Shortest tunnelling path in a depleted source: why does it end at the surface, and how long is it?

QUESTION

I'm looking at a tunnel transistor whose gate lies on top of a uniformly doped p-type InGaAs source. The acceptor density is 10¹⁹ cm⁻³, and the gate bends the bands down by 0.9 V at the surface. Electrons tunnel from the valence band inside the source towards the gate and arrive in the conduction band (line tunnelling).

The band edges are parabolas in depth, so I can draw a whole family of horizontal lines between them in the band diagram. Which of these is the shortest path, and what is its length? And how much bending would I need to bring it down to 6 nm? I'd like to see the steps, not just a formula.

ANSWER

The shortest path ends at the surface. With surface bending ψₛ > Eg/q its length is

l = √(2ε/(qN)) · [√ψₛ − √(ψₛ − Eg/q)].

The six problems below build this up and then put in your numbers.

Conventions and premises:

- x is the depth below the surface, with the source at x > 0. q is the positive elementary charge.
- ψ(x) is the electrostatic potential relative to the neutral source, so electron energies at depth x are lowered by qψ(x). ψₛ = ψ(0) is the surface bending.
- The acceptors, of density N, are all ionised. The charge density is −qN for 0 < x < W and zero for x > W. Mobile charge inside the layer is left out.
- The permittivity ε and the gap Eg are uniform, and nothing varies parallel to the surface.
- Tunnelling conserves energy and connects the local band edges. Confinement levels at the surface are left out.

I write U = Eg/q for the gap expressed as a voltage.

PROBLEM 1. The parabola

Find ψ(x) in the depletion layer, and the width W that belongs to a surface bending ψₛ.

Solution. Poisson's equation with charge density −qN reads

ψ″(x) = qN/ε for 0 < x < W.

The neutral source has no field and defines the zero of potential, so ψ′(W) = 0 and ψ(W) = 0. Integrating once from W gives

ψ′(x) = −(qN/ε)(W − x),

and integrating again gives

ψ(x) = (qN/(2ε))(W − x)².

The constants are easier to carry in one symbol,

k = √(2ε/(qN)),

which has the unit of length per square root of voltage. Then

ψ(x) = (W − x)²/k², and at x = 0: W = k√ψₛ.

PROBLEM 2. What counts as a path

An electron leaves the valence band edge at depth s and arrives at the conduction band edge at depth d. Which condition links s and d? For a given pair of depths, which route is shortest?

Solution. Let Ec0 be the conduction band edge in the neutral source. At depth x the edges are

Ec(x) = Ec0 − qψ(x),
Ev(x) = Ec0 − Eg − qψ(x).

Energy conservation requires Ev(s) = Ec(d), which gives

ψ(d) − ψ(s) = U.

The potential must therefore drop by exactly one gap voltage between arrival point and starting point. Since ψ never increases with depth, d < s: the electron moves towards the surface.

Between the two points ψ(x) lies between ψ(s) and ψ(d). The electron energy then lies above Ev(x) and below Ec(x), so the whole stretch is in the gap.

The largest potential drop available is ψₛ. A path therefore needs ψₛ ≥ U, and for ψₛ > U there is a continuous family of them.

As for the route, the edges depend on depth alone. If the two end points are also displaced by y along the surface, the straight line between them has length √((s − d)² + y²), which is smallest at y = 0. The shortest route runs perpendicular to the surface and has length s − d.

PROBLEM 3. The shortest member of the family

Express the path length through the arrival depth d, and minimise it.

Solution. First take s ≤ W. Inserting the parabola into the condition of Problem 2 gives

(W − d)² − (W − s)² = k²U,

so W − s = √((W − d)² − k²U). The length L = s − d = (W − d) − (W − s) becomes

L(d) = (W − d) − √((W − d)² − k²U).

The root is real for

0 ≤ d ≤ dₘ, with dₘ = W − k√U = k(√ψₛ − √U).

At d = dₘ the path starts at s = W, the inner edge of the layer. A start deeper than W has ψ(s) = 0 as well, so it shares the arrival depth dₘ and makes a longer path. It can't be the minimum.

Now differentiate:

dL/dd = (W − d)/√((W − d)² − k²U) − 1.

For d < dₘ the denominator is positive and smaller than the numerator, so dL/dd > 0. The length grows with every step of the arrival point away from the surface. The minimum is therefore at the boundary d = 0, where the slope isn't zero. Setting the derivative to zero would find nothing.

With d = 0 and W = k√ψₛ,

l = L(0) = k√ψₛ − √(k²ψₛ − k²U) = k[√ψₛ − √(ψₛ − U)].

This is the formula at the top. The electron starts at depth l and arrives at the surface.

PROBLEM 4. The same result seen through the field

Compare l with the estimate "gap voltage divided by surface field". How do bending and doping change l?

Solution. The field strength is F(x) = |ψ′(x)| = 2(W − x)/k². It is largest at the surface, where Fₛ = 2√ψₛ/k, and it falls linearly with depth. Every path has to collect the same voltage U, so it is shortest where it covers the strongest field. That is the reason behind Problem 3.

Multiplying and dividing l by √ψₛ + √(ψₛ − U) gives

l = kU/[√ψₛ + √(ψₛ − U)].

The uniform-field estimate is U/Fₛ = kU/(2√ψₛ). The ratio of the two is

l/(U/Fₛ) = 2/[1 + √(1 − U/ψₛ)].

For ψₛ > U this ratio lies between 1 and 2, so the estimate comes out too short. The ratio tends to 2 as ψₛ falls to U, and to 1 as ψₛ/U grows without limit.

The second form of l also shows the trends:

- At fixed N, a larger ψₛ increases the denominator and shortens the path.
- At fixed ψₛ, l is proportional to k and hence to 1/√N. Four times the doping halves the path.

PROBLEM 5. Bending needed for a chosen length

Solve the result for ψₛ.

Solution. Put λ = l/k. Problem 3 says

√ψₛ − √(ψₛ − U) = λ.

The product of this difference with the corresponding sum is ψₛ − (ψₛ − U) = U. The sum is therefore

√ψₛ + √(ψₛ − U) = U/λ.

Adding the two equations and halving gives √ψₛ = (λ + U/λ)/2, hence

ψₛ = (λ + U/λ)²/4.

Subtracting them instead gives √(ψₛ − U) = (U/λ − λ)/2. This must be positive for ψₛ > U, so the formula applies to lengths l < k√U. The bound k√U is the path length at the onset ψₛ = U, where the path spans the whole depletion layer.

PROBLEM 6. Your source

Take N = 10¹⁹ cm⁻³ and ψₛ = 0.9 V. Find the shortest path, see how the length changes for arrival points below the surface, and find the bending that gives 6 nm.

Solution. Two material parameters are missing from the question. I use a model p-type semiconductor in place of your InGaAs, with an assumed gap Eg = 0.75 eV and an assumed relative permittivity of 14. The lengths and voltages below belong to this model. To adapt them, put the gap and permittivity of your own layer into the same formulas.

Step 1: does a path exist? U = 0.75 V is smaller than ψₛ = 0.9 V, so yes.

Step 2: the layer.

k = √(2ε/(qN)) = 12.4 nm/√V
W = k√ψₛ = 11.8 nm

Step 3: the shortest path.

√ψₛ = 0.949 √V
√(ψₛ − U) = 0.387 √V
l = k × (difference of the two) = 6.98 nm

The electron starts 6.98 nm below the surface and arrives at the surface itself.

Step 4: the rest of the family. Arrival points lie between the surface and dₘ = k(√ψₛ − √U) = 1.03 nm. Three members, from L(d):

d = 0: L = 6.98 nm
d = 0.5 nm: L = 7.89 nm
d = dₘ: L = k√U = 10.8 nm

The length rises along the list, as Problem 3 requires.

The plot below shows the two band edges of the model source for N = 10¹⁹ cm⁻³, ψₛ = 0.9 V, Eg = 0.75 eV and a relative permittivity of 14, with energies measured from the valence band edge of the neutral source. Each path is the part of a horizontal line that lies between the two edges. On the lower line, which meets Ec at the surface, this part is 6.98 nm long; on the upper line, which reaches Ev only at the inner edge of the layer, it is 10.8 nm.

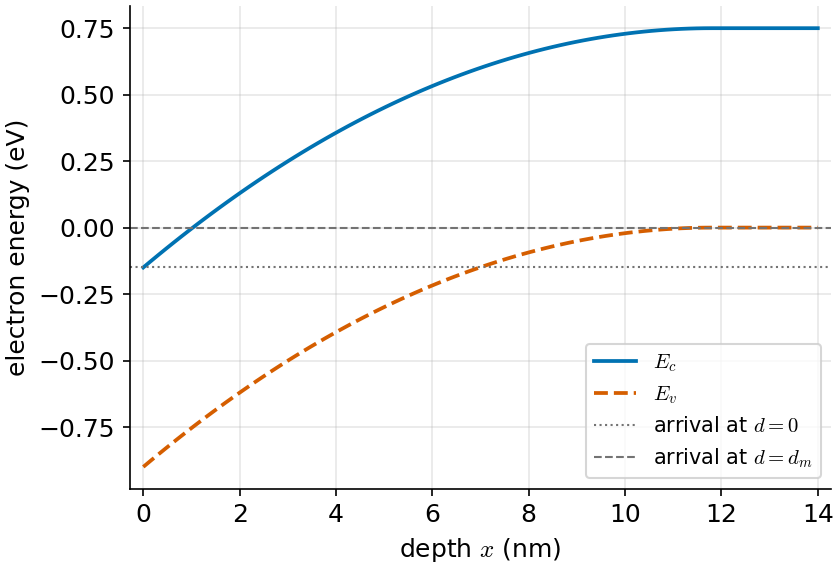

Step 5: the uniform-field estimate. The surface field is Fₛ = 2√ψₛ/k = 1.53 MV/cm, which gives U/Fₛ = 4.92 nm. The actual shortest path is longer by the factor 1.42, because the field weakens along it.

Step 6: the bending for 6 nm. Here λ = l/k = 0.482 √V, which is below √U = 0.866 √V, so Problem 5 applies:

ψₛ = (λ + U/λ)²/4 = 1.04 V.

That is 0.138 V more bending than you have now, at the same doping.

So for your doping and bending, the model's shortest line-tunnelling path is 6.98 nm long, perpendicular to the surface, and ends right at it.